**1. Why does the black curve reach its minimum exactly on a dotted line?**

Its slope is the integrand $u_{2p}\,r\,u_{3s}$, where $u=rR$ is the radial function of non-relativistic hydrogen, taken positive near the nucleus. Neither $r$ nor the nodeless $u_{2p}$ changes sign, so only a node of 3s can turn the curve. The inner node turns it too, but the integrand starts as $r^4$, and so little has accumulated by then that the bump is barely visible.

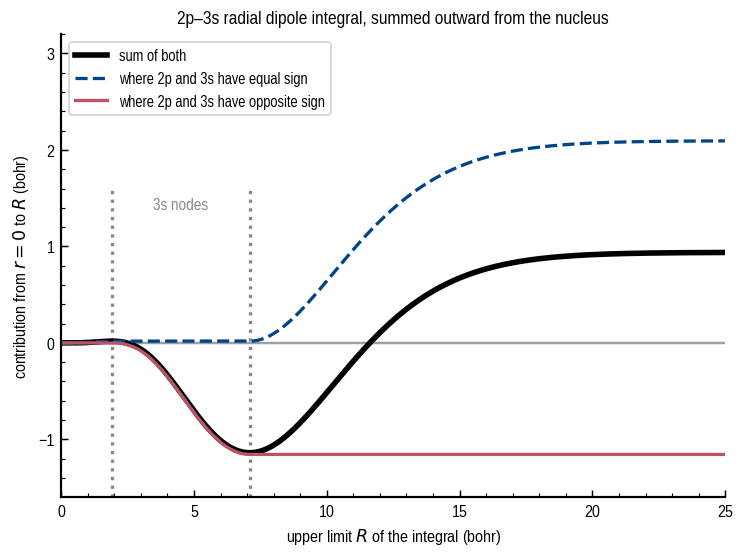

**2. Is cancellation the whole reason why 2p couples so weakly to 3s?**

No. The coloured plateaus lie near $+2.1$ and $-1.15$ bohr, leaving about $0.95$. Had both parts carried the same sign, they would have given about $3.25$ bohr. The 2p–3d radial integral is $4.75$ bohr, still larger by a factor of about 1.5. Cancellation thus accounts for a factor of about 3.4 in the fivefold difference in amplitude. The rest would remain even if the 3s lobes all counted positively.

**3. Which part of the 2p state keeps the integral from vanishing?**

Find the radius $R_0$ where the black curve crosses zero on its way up. Everything inside $R_0$ sums to nothing, so the final value equals the contribution from outside. The 2p probability out there is

$$P(r>R_0)=e^{-R_0}\sum_{k=0}^{4}\frac{R_0^k}{k!},$$

with $R_0$ in bohr. Your reading should give roughly 1%. The 2p density peaks at 4 bohr, where the black curve is falling: the bulk of the state works against the final sign, and its far tail decides it. So little density suffices because the integral is linear in the 2p amplitude, which is of order $\sqrt{0.01}=0.1$ there, and is multiplied by a large $r$ and by the outer lobe of 3s.

The division at $R_0$ is bookkeeping, since the inner contributions are large and merely balance. It does show that a basis set fitted to the bulk of 2p can still miss this integral badly.

**4. How stable is the surviving value against a small change in the wavefunctions?**

Suppose the blue contribution shrinks by 10% while the red one stays fixed. The sum drops from $0.95$ to $0.74$ bohr, and the line strength, which goes as the square, falls by about 40%. The relative sign of the two states' coupling is sturdier: to reverse it, the blue part would have to lose about 45%.

No selection rule protects the integral from zero, because the angular factor allows s–p coupling and the radial factor is a difference of two unrelated areas. In hydrogen the outer area wins. In an atom whose core shifts the nodes and reshapes the tails, the balance must be computed afresh, and a near-zero would be an accident of the potential, without any symmetry behind it.